\section*{Comments on the primary fluorescence equation for a film}

\noindent\textbf{Conventions.} A flat, homogeneous film has density $\rho$, thickness $t$ and areal mass $m=\rho t$. Depth $z$ is counted from the free surface. The incidence angle $\psi_1$ and the take-off angle $\psi_2$ are measured from the surface plane. $\mu(E)$ is the mass attenuation coefficient of the film, $\tau(E_0)$ the photoelectric mass absorption coefficient of the pure emitting element, and $C$ the mass fraction of that element.

\noindent\textbf{Premises.} The beam is parallel and monochromatic. Its energy $E_0$ lies above the absorption edge that opens the line. It brings $N_0$ photons per unit time, and all of them enter the film. Rays run straight, without reflection at the interfaces, and none leaves through the film's edge. The line is excited by beam photons that have not yet interacted: this is the meaning of ``primary''. The substrate neither emits the line nor sends exciting radiation back.

\subsection*{Comment 1. Why does $1/\sin\psi_1$ stand outside the exponential as well?}

\textbf{Problem.} Find the rate at which the emitting element absorbs beam photons photoelectrically between the depths $z$ and $z+dz$. Check the result by counting photons.

\textbf{Solution.} A ray crosses the slice on a path of length $dz/\sin\psi_1$, so it meets the mass per area $\rho\,dz/\sin\psi_1$. The surviving photon rate $N$ obeys
\begin{equation}
dN=-N\,\mu(E_0)\,\frac{\rho\,dz}{\sin\psi_1},
\qquad
N(z)=N_0\,e^{-\mu(E_0)\rho z/\sin\psi_1}.
\label{eq:beam}
\end{equation}
Photoelectric absorption by the element has the coefficient $C\tau(E_0)$ in place of $\mu(E_0)$. Its rate in the slice is therefore
\begin{equation}
dA=N(z)\,C\,\tau(E_0)\,\frac{\rho\,dz}{\sin\psi_1}.
\label{eq:slice}
\end{equation}
The sine in the exponent counts the path already travelled; the sine in front counts the path inside the slice.

For the check, put $\mu(E_0)$ in place of $C\tau(E_0)$, so that every removal is counted, and integrate:
\begin{equation}
\int_0^t N(z)\,\mu(E_0)\,\frac{\rho\,dz}{\sin\psi_1}
=N_0\left[1-e^{-\mu(E_0)\rho t/\sin\psi_1}\right].
\end{equation}
This is $N_0-N(t)$, the number of photons that the beam loses per unit time. Without the front factor the sum would be too small by the factor $\sin\psi_1$.

\subsection*{Comment 2. How do two attenuations become one $\chi$?}

\textbf{Problem.} Each photoelectric absorption by the element yields on average $p$ photons of the line with energy $E_i$, emitted isotropically. A distant detector of small solid angle $\Omega$ and efficiency $\varepsilon$ sits at the take-off angle $\psi_2$. Find the detected line intensity $I$, in counts per unit time.

\textbf{Solution.} A line photon from depth $z$ travels the path $z/\sin\psi_2$ to the surface and survives with probability $e^{-\mu(E_i)\rho z/\sin\psi_2}$. The slice \eqref{eq:slice} contributes
\begin{equation}
dI=\frac{\Omega}{4\pi}\,\varepsilon\,p\;e^{-\mu(E_i)\rho z/\sin\psi_2}\,dA .
\end{equation}
Both exponents are proportional to the same depth $z$, so their coefficients add:
\begin{equation}
\chi=\frac{\mu(E_0)}{\sin\psi_1}+\frac{\mu(E_i)}{\sin\psi_2},
\qquad
K=N_0\,p\,\varepsilon\,\frac{\Omega}{4\pi}.
\label{eq:chi}
\end{equation}
Integration of $e^{-\chi\rho z}\rho\,dz$ from $0$ to $t$ gives
\begin{equation}
I=K\,C\,\tau(E_0)\,\frac{1-e^{-\chi\rho t}}{\chi\,\sin\psi_1}.
\label{eq:main}
\end{equation}
The energies differ along the two paths: $\mu$ is taken at $E_0$ on the way in and at $E_i$ on the way out. Thickness and density enter through the product $m=\rho t$, so at given $\chi$ the intensity determines an areal mass.

\subsection*{Comment 3. Which beam does $K$ belong to?}

\textbf{Problem.} Now let a wide, uniform beam carry $F_0$ photons per unit time and per unit area normal to itself. The detector registers line photons from a fixed surface area $A_s$ well inside the footprint. How does \eqref{eq:main} change?

\textbf{Solution.} The area $A_s$ presents the cross-section $A_s\sin\psi_1$ to the beam, so $N_0$ is replaced by $F_0A_s\sin\psi_1$. Uniform illumination makes the sideways shift of the rays inside the film immaterial, because each ray that leaves the column below $A_s$ is replaced by an equal one. The sine cancels:
\begin{equation}
I=K'\,C\,\tau(E_0)\,\frac{1-e^{-\chi\rho t}}{\chi},
\qquad
K'=F_0A_s\,p\,\varepsilon\,\frac{\Omega}{4\pi}.
\end{equation}
Equation \eqref{eq:main} thus presupposes a fixed number of photons on the film. A change of $\psi_1$ tells the two conventions apart. At a fixed angle they differ by a constant, which drops out of every intensity ratio.

\subsection*{Comment 4. How thin is thin, and how thick is thick?}

\textbf{Problem.} Find both limits of \eqref{eq:main}, a bound on the error of the linear law, and the areal mass that gives a fraction $f$ of the saturated intensity.

\textbf{Solution.} Put $x=\chi m$ and write $1-e^{-x}=\int_0^x e^{-s}\,ds$. Since $1-s\le e^{-s}\le 1$ for $s\ge0$, integration gives
\begin{equation}
1-\frac{x}{2}\;\le\;\frac{1-e^{-x}}{x}\;\le\;1 .
\label{eq:bound}
\end{equation}
Hence, for $m\to0$,
\begin{equation}
I\to I_{\mathrm{lin}}=\frac{K\,C\,\tau(E_0)}{\sin\psi_1}\,m ,
\label{eq:thin}
\end{equation}
and $I$ lies below $I_{\mathrm{lin}}$ by at most the fraction $\chi m/2$ of $I_{\mathrm{lin}}$. To keep this fraction within $\delta$, $\chi m\le2\delta$ suffices. The take-off angle and both attenuation coefficients have dropped out of \eqref{eq:thin}.

For $m\to\infty$ the exponential vanishes:
\begin{equation}
I\to I_\infty=\frac{K\,C\,\tau(E_0)}{\mu(E_0)+\mu(E_i)\,\sin\psi_1/\sin\psi_2}.
\label{eq:thick}
\end{equation}
The ratio $I/I_\infty=1-e^{-\chi m}$ reaches $f$ at
\begin{equation}
m_f=-\frac{\ln(1-f)}{\chi}.
\label{eq:mf}
\end{equation}

\subsection*{Comment 5. Does the factor $C$ make $I$ proportional to $C$?}

\textbf{Problem.} A film contains the emitting element A with mass fraction $C$ and a companion B with mass fraction $1-C$. Their mass attenuation coefficients add in proportion to mass, and $p$ does not depend on $C$. Compare the saturated intensity with that of pure A.

\textbf{Solution.} With $\chi_A$ and $\chi_B$ for the pure components at the same energies and angles, $\chi=C\chi_A+(1-C)\chi_B$. From \eqref{eq:thick},
\begin{equation}
\frac{I_\infty(C)}{I_\infty(1)}=\frac{C\chi_A}{\chi},
\qquad
\frac{I_\infty(C)}{I_\infty(1)}-C=\frac{C(1-C)(\chi_A-\chi_B)}{\chi}.
\end{equation}
For $0<C<1$ the ratio exceeds $C$ if $\chi_A>\chi_B$ and falls below it if $\chi_A<\chi_B$. In the thin limit \eqref{eq:thin}, $\chi$ is absent and $I$ is proportional to $Cm$, the areal mass of element A.

\subsection*{Comment 6. Which standard cancels the error of $\chi$?}

\textbf{Problem.} The film is compared with a reference of the same composition and known areal mass $m_r$, with the same beam, angles and detector. The ratio $r=I/I_r$ is measured. How do small errors of $r$ and $\chi$ pass into $m$?

\textbf{Solution.} $K$, $C$ and $\tau$ cancel. With $x=\chi m$ and $x_r=\chi m_r$,
\begin{equation}
r=\frac{1-e^{-x}}{1-e^{-x_r}} .
\end{equation}
Differentiation gives $d\ln(1-e^{-x})=g(x)\,d\ln x$ with $g(x)=x/(e^x-1)$. At fixed $m_r$,
\begin{equation}
d\ln m=\frac{d\ln r}{g(x)}+\left[\frac{g(x_r)}{g(x)}-1\right]d\ln\chi .
\label{eq:sens}
\end{equation}
For a saturated reference $g(x_r)\to0$ and the bracket tends to $-1$: the whole relative error of $\chi$ enters $m$, with reversed sign. For $m_r=m$ the bracket vanishes. It also tends to zero when both films are thin, because $g(x)\to1$ for $x\to0$.

\subsection*{Comment 7. A tungsten contact film on its L$\alpha$ line}

\textbf{Problem.} A model contact film stands for pure tungsten, $C=1$, and its L$\alpha$ emission is treated as one energy $E_i$. The angles are $\psi_1=60^\circ$ and $\psi_2=40^\circ$. Assumed parameters are $\mu(E_0)=100\ \mathrm{cm^2/g}$, $\mu(E_i)=150\ \mathrm{cm^2/g}$ and $\rho=19\ \mathrm{g/cm^3}$. The film gives the fraction $0.032$ of the L$\alpha$ intensity of a saturated standard of the same composition. Find its areal mass and thickness, the error of the linear law, and the benefit of a thin reference with $m_r=1.2\ \mathrm{g/m^2}$.

\textbf{Solution.} Equation \eqref{eq:chi} gives $\chi=349\ \mathrm{cm^2/g}$. With the measured fraction as $f$, \eqref{eq:mf} yields
\begin{equation}
\chi m=0.0325,\qquad
m=0.932\ \mathrm{g/m^2},\qquad
t=\frac{m}{\rho}=49.1\ \mathrm{nm}.
\end{equation}
The density enters in the last step, so an error of $\rho$ changes $t$ and leaves $m$ untouched.

The linear law would set $\chi m$ equal to the measured fraction. It gives $t=48.3\ \mathrm{nm}$, which is too small by $1.6\,\%$. This is within the bound $\chi m/2$ from \eqref{eq:bound}.

A standard must itself be thick enough to count as saturated. To reach the fraction $0.99$ of $I_\infty$ it needs $132\ \mathrm{g/m^2}$, which is $142$ times the areal mass of the film.

At what areal mass does the linear law give way to saturation? The plot shows $I/I_\infty$ against $m$ for the tungsten film, with $\chi$ fixed at $349\ \mathrm{cm^2/g}$, together with both limits. These cross at $\chi m=1$, or $m=28.7\ \mathrm{g/m^2}$, where the full curve runs below both; the film lies well to the left of the crossing, on the linear branch, and the standard to the right, on the plateau.

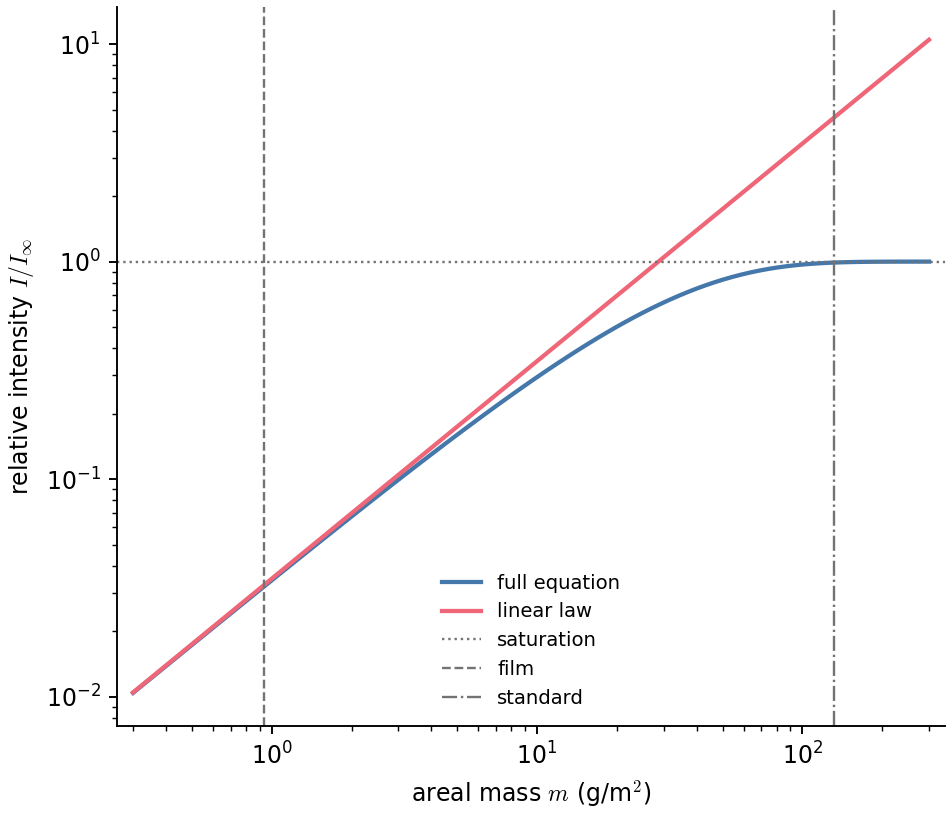

For the saturated standard the coefficient of $d\ln\chi$ in \eqref{eq:sens} is $-1$. For the thin reference it is $-0.0047$, less than one hundredth in magnitude. The factor $1/g(x)$ on the relative error of the measured ratio is $1.016$ in both cases. In this model the thin reference thus suppresses the error of the attenuation coefficients, while the error of its own areal mass $m_r$ has to be added to \eqref{eq:sens}.